\section*{Energy and charge modes in the Keldysh--Usadel equation}

\subsection*{Statement}

Consider a static, spin-degenerate diffusive superconductor with diffusion constant $D$, a real pair potential $\Delta(\mathbf r)\ge 0$, no phase gradient and no vector potential. The energy $E$ is measured from the electrochemical potential of the condensate. The retarded function is described by a complex angle $\theta(E,\mathbf r)$, with $G=\cos\theta$ and $F=\sin\theta$. The Keldysh function is
\begin{equation}
g^K=g^Rh-hg^A,\qquad h=f_L+f_T\tau_3 , \label{eq:gk}
\end{equation}
with real $f_L$ and $f_T$. Then
\begin{align}
\nabla\cdot(D_L\nabla f_L)&=0, & D_L&=\cos^2(\mathrm{Re}\,\theta), \label{eq:L}\\
\hbar D\,\nabla\cdot(D_T\nabla f_T)&=2\Delta\,\mathrm{Re}(\sin\theta)\,f_T, & D_T&=\cosh^2(\mathrm{Im}\,\theta). \label{eq:T}
\end{align}
The energy mode $f_L$ has a conserved spectral current. The charge mode $f_T$ is exchanged with the condensate at a rate set by $\Delta\,\mathrm{Re}\sin\theta$.

In the uniform BCS state $D_L=0$ for $|E|<\Delta$ and $D_L=1$ for $|E|>\Delta$. The energy current at subgap energies therefore vanishes in the uniform state, while the part above the gap remains. A wire of finite length with constant $\Delta$ between normal reservoirs that impose $\theta=0$ has $D_L>0$ in an interval around $E=0$, and passes subgap energy when the reservoir temperatures differ. Both statements are proved below.

\subsection*{Conventions}

The Pauli matrices $\tau_i$ act in Nambu space, and $\mathrm{Tr}$ is the matrix trace. In Keldysh space
\begin{equation}
\check g=\begin{pmatrix}g^R&g^K\\0&g^A\end{pmatrix},\qquad \check g^2=1,\qquad M=-iE\tau_3+\Delta\tau_1 .
\end{equation}
The retarded function is taken at $E+i0^+$, and the infinitesimal broadening is set to zero in $M$ afterwards. The retarded and advanced blocks are
\begin{align}
g^R&=\cos\theta\,\tau_3+\sin\theta\,\tau_1,\\
g^A&=-\tau_3(g^R)^\dagger\tau_3=-\cos\theta^*\,\tau_3+\sin\theta^*\,\tau_1 .
\end{align}
Since $\tau_3\tau_1=i\tau_2$, differentiation gives
\begin{equation}
g^R\nabla g^R=i\tau_2\nabla\theta,\qquad g^A\nabla g^A=-i\tau_2\nabla\theta^* . \label{eq:pure}
\end{equation}
In equilibrium at temperature $T$, $f_L=\tanh(E/2k_BT)$ and $f_T=0$.

\subsection*{Route 1: traces of the Keldysh block}

The starting point is the Usadel equation
\begin{equation}
\hbar D\,\nabla\cdot(\check g\nabla\check g)=[M,\check g], \label{eq:usadel}
\end{equation}
where $M$ multiplies the unit matrix in Keldysh space. By \eqref{eq:pure}, its retarded block is
\begin{equation}
\hbar D\,\nabla^2\theta=-2iE\sin\theta-2\Delta\cos\theta . \label{eq:theta}
\end{equation}

\paragraph{Current.} The Keldysh block of $\check g\nabla\check g$ is $J^K=g^R\nabla g^K+g^K\nabla g^A$. Inserting \eqref{eq:gk} and using $(g^R)^2=1$, the two terms $\mp g^Rh\nabla g^A$ cancel, and
\begin{equation}
J^K=(g^R\nabla g^R)h-h(g^A\nabla g^A)+\nabla h-g^R(\nabla h)g^A .
\end{equation}
The first two terms are $i\tau_2$ times a combination of $1$ and $\tau_3$, in some order. They have zero trace, also after multiplication by $\tau_3$. For the last term, multiplication of the blocks gives
\begin{align}
g^Rg^A&=-\cos(2\,\mathrm{Re}\,\theta)+i\tau_2\sin(2\,\mathrm{Re}\,\theta),\\
g^R\tau_3g^A\tau_3&=-\cosh(2\,\mathrm{Im}\,\theta)-\tau_2\sinh(2\,\mathrm{Im}\,\theta).
\end{align}
The $\tau_2$ parts drop out of both traces, so the modes do not mix:
\begin{align}
\mathrm{Tr}\,J^K&=2[1+\cos(2\,\mathrm{Re}\,\theta)]\nabla f_L=4D_L\nabla f_L,\\
\mathrm{Tr}\,\tau_3J^K&=2[1+\cosh(2\,\mathrm{Im}\,\theta)]\nabla f_T=4D_T\nabla f_T .
\end{align}

\paragraph{Source.} The Keldysh function written out is
\begin{equation}
\begin{split}
g^K={}&2(\mathrm{Re}\cos\theta\,\tau_3+i\,\mathrm{Im}\sin\theta\,\tau_1)f_L\\
&+2(\mathrm{Re}\cos\theta-i\,\mathrm{Re}\sin\theta\,\tau_2)f_T . \label{eq:gkfull}
\end{split}
\end{equation}
A commutator has zero trace, hence $\mathrm{Tr}[M,g^K]=0$. With $[\tau_3,M]=2i\Delta\tau_2$ and cyclic permutation,
\begin{equation}
\mathrm{Tr}\,\tau_3[M,g^K]=\mathrm{Tr}\,[\tau_3,M]g^K=8\Delta\,\mathrm{Re}(\sin\theta)f_T .
\end{equation}
Equating the traces of both sides of \eqref{eq:usadel} and dividing by 4 gives \eqref{eq:L} and \eqref{eq:T}.

\paragraph{Sufficiency.} Let $\check R=\hbar D\nabla\cdot(\check g\nabla\check g)-[M,\check g]$. Two derivatives of $\check g^2=1$ show that $\check R$ anticommutes with $\check g$. When the retarded and advanced equations hold, the Keldysh block $K$ of $\check R$ thus obeys $K=-g^RKg^A$. The linear map $K\mapsto-g^RKg^A$ squares to one and has trace $-\mathrm{Tr}\,g^R\,\mathrm{Tr}\,g^A=0$, so its fixed matrices form a two-dimensional space. Every matrix $g^RY-Yg^A$ with $Y=y_L+y_T\tau_3$ belongs to it. By \eqref{eq:gkfull}, its traces with $1$ and $\tau_3$ are $4y_T\mathrm{Re}\cos\theta$ and $4y_L\mathrm{Re}\cos\theta$. Where $\mathrm{Re}\cos\theta\ne0$ these matrices fill the space, and vanishing of the two traces implies $K=0$. The two scalar equations are then equivalent to the Keldysh block.

\subsection*{Route 2: a stationary functional}

The starting point is now a scalar functional on Keldysh--Nambu matrices with $Q^2=1$,
\begin{equation}
\mathcal A[Q]=\int d^3r\;\mathrm{Tr}\left[\frac{\hbar D}{4}(\nabla Q)^2-MQ\right], \label{eq:action}
\end{equation}
which the physical states make stationary. On the retarded block its integrand is $\hbar D(\nabla\theta)^2/2+2iE\cos\theta-2\Delta\sin\theta$, and variation of $\theta$ fixes the spectral angle through \eqref{eq:theta}.

\paragraph{Trial matrices.} The distribution is probed with a test matrix $\eta=\eta_L+\eta_T\tau_3$ that vanishes on the boundary. Set
\begin{equation}
Q=NXN^{-1},\quad N=\begin{pmatrix}1&-h\\0&1\end{pmatrix},\quad
X=\begin{pmatrix}g^R&0\\ \ell&g^A\end{pmatrix},
\end{equation}
with $\ell=\eta g^R-g^A\eta$. Then $g^A\ell+\ell g^R=0$, which ensures $X^2=Q^2=1$. At $\eta=0$ the upper right block of $Q$ is $g^Rh-hg^A$, as required. Stationarity demands that the part $\mathcal A_1$ of $\mathcal A$ linear in $\eta$ vanish for every $\eta$.

\paragraph{Gradient term.} Let $B$ be the Keldysh matrix whose sole nonzero block is $\nabla h$ at the upper right. Since $N^{-1}\nabla N=-B$,
\begin{equation}
\mathrm{Tr}(\nabla Q)^2=\mathrm{Tr}\left(\nabla X-[B,X]\right)^2 .
\end{equation}
The squares $(\nabla X)^2$ and $[B,X]^2$ contribute no trace linear in $\eta$. The cross term is $-2\,\mathrm{Tr}\,B\cdot[X,\nabla X]$, which selects the lower left block
\begin{equation}
\ell\nabla g^R+g^A\nabla\ell-(\nabla\ell)g^R-(\nabla g^A)\ell .
\end{equation}
Substituting $\ell$ and using $(\nabla g)g=-g\nabla g$ for each block turns this into
\begin{equation}
2g^A(\nabla\eta)g^R-2\nabla\eta+2\eta\,g^R\nabla g^R-2(g^A\nabla g^A)\eta .
\end{equation}
By \eqref{eq:pure}, the last two terms have zero trace with the diagonal matrix $\nabla h$. The linear part of $\mathrm{Tr}(\nabla Q)^2$ is therefore
\begin{equation}
4\,\mathrm{Tr}\,\nabla h\cdot\left[\nabla\eta-g^A(\nabla\eta)g^R\right].
\end{equation}
The relation $g^A=-\tau_3(g^R)^\dagger\tau_3$ reduces the required traces to moduli:
\begin{align}
-\mathrm{Tr}\,g^Ag^R&=2(|\cos\theta|^2-|\sin\theta|^2)=2\cos(2\,\mathrm{Re}\,\theta),\\
-\mathrm{Tr}\,\tau_3g^A\tau_3g^R&=\mathrm{Tr}\,(g^R)^\dagger g^R=2\cosh(2\,\mathrm{Im}\,\theta).
\end{align}
The mixed traces vanish because $g^Ag^R$ contains $1$ and $\tau_2$ alone, and $\tau_3g^A\tau_3g^R$ likewise.

\paragraph{Potential term.} The upper right block of $N^{-1}MN$ is $-[M,h]=2i\Delta f_T\tau_2$. The linear part of $-\mathrm{Tr}\,MQ$ is
\begin{equation}
\mathrm{Tr}\,\ell[M,h]=-2i\Delta f_T\,\mathrm{Tr}\,(\eta g^R-g^A\eta)\tau_2=8\Delta\,\mathrm{Re}(\sin\theta)\,\eta_Tf_T .
\end{equation}

\paragraph{Stationarity.} Collecting the terms gives
\begin{equation}
\begin{split}
\mathcal A_1=\int d^3r\,\big[&4\hbar D(D_L\nabla\eta_L\cdot\nabla f_L+D_T\nabla\eta_T\cdot\nabla f_T)\\
&+8\Delta\,\mathrm{Re}(\sin\theta)\,\eta_Tf_T\big]. \label{eq:weak}
\end{split}
\end{equation}
Integration by parts, followed by independent variation of $\eta_L$ and $\eta_T$, yields \eqref{eq:L} and \eqref{eq:T}.

\subsection*{What each route assumes}

Both routes assume the diffusive limit, a static state, spin degeneracy, a real prescribed $\Delta$, zero phase gradient and zero vector potential. Both omit inelastic, spin-flip and pair-breaking self-energies.

Route 1 assumes the local matrix equation \eqref{eq:usadel} and fields smooth enough to differentiate twice. It needs no functional and no boundary condition.

Route 2 assumes that physical states make \eqref{eq:action} stationary under variations that keep $Q^2=1$. It never uses the Keldysh block of \eqref{eq:usadel}. Its weak form \eqref{eq:weak} needs first derivatives alone. If $D_L$ or $D_T$ jumps at an internal surface, \eqref{eq:weak} makes the normal component of $D_L\nabla f_L$ or $D_T\nabla f_T$ continuous there.

A prescribed real $\Delta$ is a separate premise when $f_T\ne0$. If the pair potential is to follow from the BCS gap equation, which integrates the off-diagonal part of $g^K$ over energy, the $\tau_2$ part in \eqref{eq:gkfull} must integrate to zero:
\begin{equation}
\int dE\;\mathrm{Re}(\sin\theta)\,f_T=0 .
\end{equation}
The energy-mode results below use $f_T=0$, which satisfies this condition.

\subsection*{Consequences in the uniform state}

For constant $\Delta$ and $|E|<\Delta$, the uniform solution of \eqref{eq:theta} is
\begin{equation}
\theta_S=\frac{\pi}{2}+i\,\mathrm{artanh}\frac{E}{\Delta},\qquad
\sin\theta_S=\frac{\Delta}{\sqrt{\Delta^2-E^2}} .
\end{equation}
Thus $D_L=0$ and $D_T=\Delta^2/(\Delta^2-E^2)$. Equation \eqref{eq:T} becomes
\begin{equation}
\nabla^2f_T=\frac{f_T}{\xi_E^2},\qquad \xi_E=\sqrt{\frac{\hbar D}{2\sqrt{\Delta^2-E^2}}} ,
\end{equation}
so the charge mode decays over $\xi_E$. For $|E|>\Delta$, $\theta_S$ is imaginary. Then $D_L=1$, $\mathrm{Re}\sin\theta_S=0$, and $f_T$ has no source.

\paragraph{Half-infinite superconductor.} Let a normal reservoir impose $\theta=0$ at $x=0$, with constant $\Delta$ for $x>0$. Below the gap, \eqref{eq:theta} reads $\xi_E^2\theta''=\sin(\theta-\theta_S)$, and
\begin{equation}
\theta=\theta_S-4\arctan\left(\tan\frac{\theta_S}{4}\;e^{-x/\xi_E}\right)
\end{equation}
solves it with the stated boundary values. Hence $D_L\le Ce^{-2x/\xi_E}$ with a constant $C$. A nonzero conserved current $j_L=D_L\,\partial_xf_L$ would require a gradient that grows at least as $e^{2x/\xi_E}$. Occupations between 0 and 1 bound $|f_L|$ by 1, so $j_L=0$ at each subgap energy.

Deep in the superconductor $D_L$ falls exponentially, and the fall is slower for energies closer to the gap. The curves show $D_L$ from this solution at three fixed ratios $E/\Delta$, against the distance from the reservoir in units of $\xi_E$ at $E=0$.

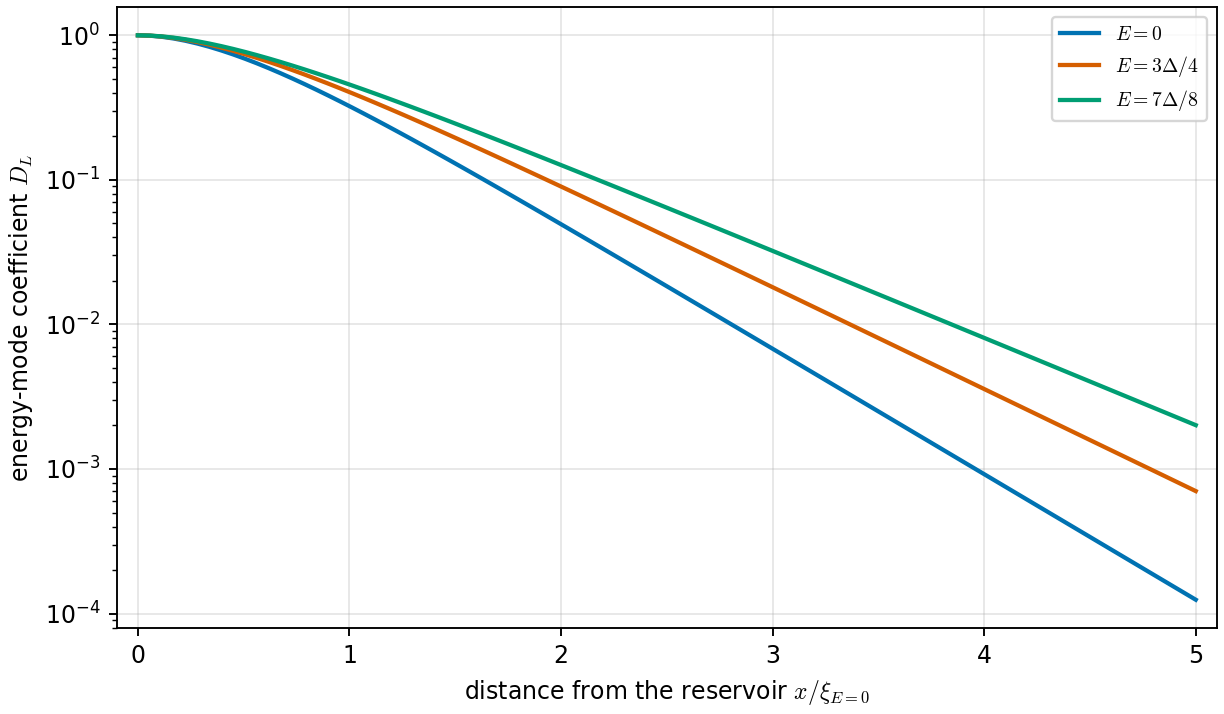

\paragraph{Heat above the gap.} The energy current density is proportional to $\int dE\,E\,D_L\partial_xf_L$, with the same prefactor in the normal state. Take $f_L=\tanh[E/2k_BT(x)]$ to first order in a uniform temperature gradient. The ratio of the thermal conductivities in the uniform superconducting and normal states, with $y=\Delta/k_BT$, is
\begin{equation}
\begin{split}
\frac{\kappa_S}{\kappa_N}&=\frac{3}{2\pi^2}\int_y^\infty\frac{z^2\,dz}{\cosh^2(z/2)}\\
&=\frac{6}{\pi^2}\left[\frac{y^2}{e^y+1}+2y\ln(1+e^{-y})-2\,\mathrm{Li}_2(-e^{-y})\right].
\end{split}
\end{equation}
For a model superconductor with an assumed $\Delta=0.2$ meV at $T=0.3$ K, the ratio is $0.0205$.

\subsection*{A finite model trap}

A model quasiparticle trap is a superconducting wire of length $L$ between two normal reservoirs, each imposing $\theta=0$. The wire has the same constant $\Delta$ and an assumed $D=50$ cm$^2$/s. At $E=0$ the angle is real. With $\varphi=\pi/2-\theta$ and $\xi_0=\sqrt{\hbar D/2\Delta}$,
\begin{equation}
\xi_0^2\varphi''=\sin\varphi,\qquad \xi_0^2(\varphi')^2=2(\cos\varphi_m-\cos\varphi),
\end{equation}
where $\varphi_m>0$ is the value at the midpoint. Put $k=\sin(\varphi_m/2)$ and $\sin(\varphi/2)=k\cosh t$. Then $dx=\xi_0\,dt/\sqrt{1-k^2\cosh^2t}$ on the half of the wire where $\varphi$ rises. With $t_m=\mathrm{arcosh}[1/(k\sqrt2)]$,
\begin{align}
\frac{L}{\xi_0}&=2\int_0^{t_m}\frac{dt}{\sqrt{1-k^2\cosh^2t}},\\
\frac{1}{\xi_0}\int_0^L\frac{dx}{D_L}&=2\int_0^{t_m}\frac{dt}{4k^2\cosh^2t\,(1-k^2\cosh^2t)^{3/2}} .
\end{align}
Integrating \eqref{eq:L} across the wire gives
\begin{equation}
j_L=\frac{f_L(L)-f_L(0)}{\int_0^Ldx/D_L},\qquad \mathcal T=\frac{L}{\int_0^Ldx/D_L},
\end{equation}
where $\mathcal T$ is the spectral energy conductance relative to a normal wire of equal length and diffusion constant.

An assumed midpoint value $\varphi_m=0.2$ rad corresponds to $\xi_0=90.7$ nm, $L=510$ nm and $\mathcal T=0.108$ at $E=0$. The linearised operator $-\xi_0^2\partial_x^2+\sin\theta$ is positive for $0\le\theta<\pi/2$ with fixed end values. It is therefore invertible, and the solution continues smoothly to nonzero $E$. Thus $\mathcal T$ stays positive in an interval around $E=0$. When the reservoirs have different temperatures, $f_L(L)\ne f_L(0)$ at the nonzero energies of this interval, and subgap energy flows through the wire.